\section{Unpolarised contrast as a function of grating pitch}

\subsection*{Problem}

Two plane waves of vacuum wavelength $\lambda=157$ nm form a grating of lines with pitch $p=110$ nm in a model fluoropolymer resist. The resist has the assumed real refractive index $n=1.5$. The waves reach it through a gas gap whose index is assumed to be 1. They are mutually coherent, have equal amplitudes, and are inclined symmetrically about the surface normal. The model contains no absorption in the resist and no reflection from the substrate.

The $x$ axis runs across the lines, the $y$ axis along them, and the $z$ axis into the resist. TE denotes an electric field along $y$, and TM an electric field in the $xz$ plane. For each polarisation, the components parallel to the surface ($E_y$ for TE, $E_x$ for TM) of the two waves are in phase at $x=0$. Light is called unpolarised if its TE and TM parts are uncorrelated and have equal mean square amplitudes in the resist.

The intensity $I$ is the time average of $|\mathbf E|^2$, up to a constant factor. The contrast $C$ is defined with its sign by
\begin{equation}
I(x)=I_0\left[1+C\cos\frac{2\pi x}{p}\right].
\label{eq:def}
\end{equation}

\begin{enumerate}
\item[(a)] Find the angle of the waves to the normal in the resist and in the gap.
\item[(b)] Derive the contrast for TE, TM and unpolarised light, and evaluate it at the given pitch.
\item[(c)] Find the smallest pitch at which unpolarised light gives a contrast of at least 0.7.
\item[(d)] Find the lower bound of the unpolarised contrast over all pitches that propagating waves in the gap can produce. Decide whether the TM fringes can change sign within this range.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Angles.}
Let $\theta$ be the angle to the normal in the resist. With $k=2\pi n/\lambda$, the wave vectors are
\begin{equation}
\mathbf k_\pm=k(\pm\sin\theta,\,0,\,\cos\theta).
\end{equation}
The phase difference between the waves is $2kx\sin\theta$. It grows by $2\pi$ over one pitch, so that
\begin{equation}
\sin\theta=\frac{\lambda}{2np}
=\frac{157\ \mathrm{nm}}{2\times 1.5\times 110\ \mathrm{nm}}
=0.476.
\label{eq:angle}
\end{equation}
Hence $\theta=28.4^\circ$. Snell's law gives the angle $\varphi$ in the gap:
\begin{equation}
\sin\varphi=n\sin\theta=\frac{\lambda}{2p}=0.714,
\qquad \varphi=45.5^\circ .
\label{eq:gap}
\end{equation}

\paragraph{(b) Contrast.}
Write $\xi=kx\sin\theta=\pi x/p$, and omit the common factor $e^{i(kz\cos\theta-\omega t)}$, which has unit modulus. For TE light both fields point along $y$. With amplitude $E_0$ in each wave,
\begin{equation}
E_y=E_0\left(e^{i\xi}+e^{-i\xi}\right)=2E_0\cos\xi ,
\end{equation}
\begin{equation}
I_{\mathrm{TE}}=4E_0^2\cos^2\xi=2E_0^2(1+\cos2\xi).
\label{eq:te}
\end{equation}
Since $2\xi=2\pi x/p$, comparison with Eq.~(\ref{eq:def}) gives $C_{\mathrm{TE}}=1$.

For TM light each field is perpendicular to its own wave vector. The unit vectors that satisfy this condition and have equal $x$ components are
\begin{equation}
\mathbf e_\pm=(\cos\theta,\,0,\,\mp\sin\theta).
\end{equation}
The sum of the two waves has the components
\begin{equation}
E_x=2E_0\cos\theta\cos\xi,\qquad
E_z=-2iE_0\sin\theta\sin\xi .
\label{eq:tmfield}
\end{equation}
The $x$ components add at $x=0$, where the $z$ components cancel. At $x=p/2$ the roles are exchanged. The intensity is therefore
\begin{equation}
\begin{aligned}
I_{\mathrm{TM}}&=4E_0^2\left(\cos^2\theta\cos^2\xi+\sin^2\theta\sin^2\xi\right)\\
&=2E_0^2\left(1+\cos2\theta\cos2\xi\right),
\end{aligned}
\label{eq:tm}
\end{equation}
and, with Eq.~(\ref{eq:angle}),
\begin{equation}
C_{\mathrm{TM}}=\cos2\theta=1-2\left(\frac{\lambda}{2np}\right)^2 .
\label{eq:ctm}
\end{equation}

In unpolarised light each part carries half the mean square amplitude, $E_0^2/2$. The TE field is perpendicular to the TM field everywhere, so the intensities add without a cross term:
\begin{equation}
I_{\mathrm U}=\frac{I_{\mathrm{TE}}+I_{\mathrm{TM}}}{2}
=2E_0^2\left[1+\frac{1+\cos2\theta}{2}\cos2\xi\right].
\end{equation}
The factor before $\cos2\xi$ equals $\cos^2\theta$. Hence
\begin{equation}
C_{\mathrm U}=\cos^2\theta=1-\left(\frac{\lambda}{2np}\right)^2 .
\label{eq:cu}
\end{equation}
The loss of contrast relative to TE light is $\sin^2\theta$, half the loss for TM light.

At the given pitch,
\begin{equation}
C_{\mathrm{TM}}=1-2\times(0.476)^2=0.547,\qquad
C_{\mathrm U}=1-(0.476)^2=0.774.
\end{equation}
At the centre of a dark line, $x=p/2$, the unpolarised intensity is $(1-C_{\mathrm U})I_0=0.226\,I_0$. Both $E_y$ and $E_x$ vanish there, so this intensity comes entirely from $E_z$.

Equations (\ref{eq:ctm}) and (\ref{eq:cu}) give the following values for the same wavelength and resist index:
\begin{center}
\begin{tabular}{cccc}
\hline
$p$ (nm) & $\sin\theta$ & $C_{\mathrm{TM}}$ & $C_{\mathrm U}$\\
\hline
80 & 0.654 & 0.144 & 0.572\\
95 & 0.551 & 0.393 & 0.697\\
110 & 0.476 & 0.547 & 0.774\\
150 & 0.349 & 0.757 & 0.878\\
\hline
\end{tabular}
\end{center}

\paragraph{(c) Smallest pitch for a required contrast.}
At fixed $\lambda$ and $n$,
\begin{equation}
\frac{dC_{\mathrm U}}{dp}=\frac{\lambda^2}{2n^2p^3}>0 ,
\end{equation}
so the unpolarised contrast rises with pitch. The condition $C_{\mathrm U}\ge C_{\mathrm r}$, with $C_{\mathrm r}=0.7$, becomes
\begin{equation}
p\ge p_{\mathrm r}=\frac{\lambda}{2n\sqrt{1-C_{\mathrm r}}}
=\frac{157\ \mathrm{nm}}{2\times 1.5\times\sqrt{1-0.7}}
=95.5\ \mathrm{nm}.
\label{eq:pr}
\end{equation}
The pitch of 110 nm meets the requirement.

\paragraph{(d) Bound set by the gap.}
A propagating wave that travels through the gap towards the resist has $\sin\varphi<1$. Equation~(\ref{eq:gap}) then requires
\begin{equation}
p>\frac{\lambda}{2}=\frac{157\ \mathrm{nm}}{2}=78.5\ \mathrm{nm}.
\end{equation}
The pitch $p_{\mathrm r}$ lies in this range. Because $C_{\mathrm U}$ rises with pitch, its lower bound follows from $p\to\lambda/2$ in Eq.~(\ref{eq:cu}):
\begin{equation}
C_{\mathrm U}>1-\frac{1}{n^2}=1-\frac{1}{(1.5)^2}=0.556.
\label{eq:bound}
\end{equation}
The bound is approached at grazing incidence in the gap and depends on the resist index alone.

The TM contrast vanishes at $\theta=45^\circ$, which corresponds to the pitch
\begin{equation}
p_0=\frac{\lambda}{\sqrt2\,n}
=\frac{157\ \mathrm{nm}}{\sqrt2\times 1.5}
=74.0\ \mathrm{nm}.
\end{equation}
Since $p_0<\lambda/2$, propagating waves in the gap cannot produce this pitch. The TM fringes therefore keep the sign of the TE fringes throughout the accessible range. In terms of the index, the condition $p_0<\lambda/2$ reads $n>\sqrt2$, which the assumed resist index satisfies.

Which limit does each contrast meet first as the pitch is reduced? The plot shows $C_{\mathrm U}$ and $C_{\mathrm{TM}}$ against $p$ for $\lambda=157$ nm and $n=1.5$, with the required contrast $C_{\mathrm r}=0.7$ and the gap limit $p=\lambda/2$ marked. Towards smaller pitch, $C_{\mathrm U}$ falls below $C_{\mathrm r}$ before the gap limit is reached, whereas $C_{\mathrm{TM}}$ passes through zero only beyond that limit.

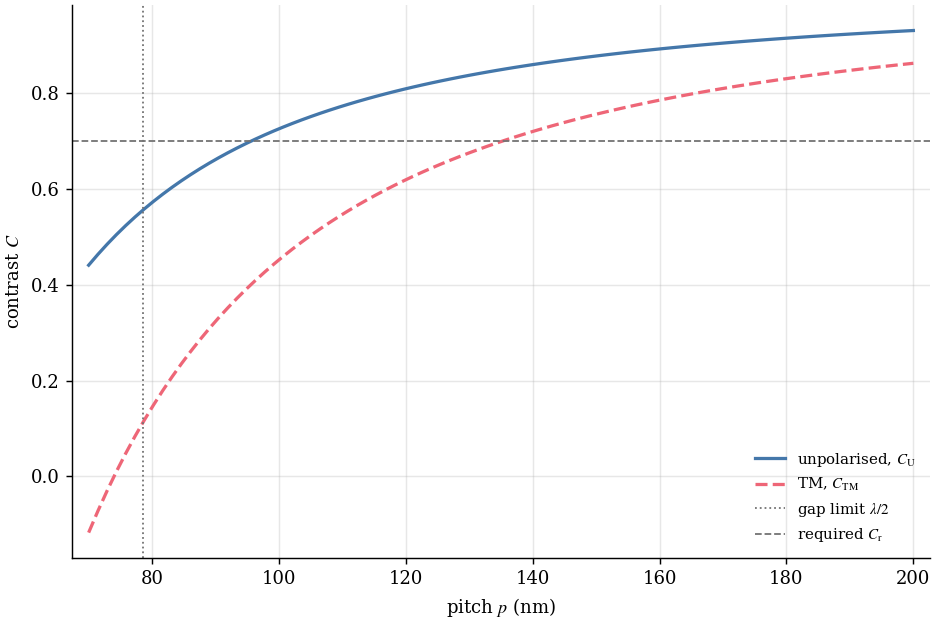

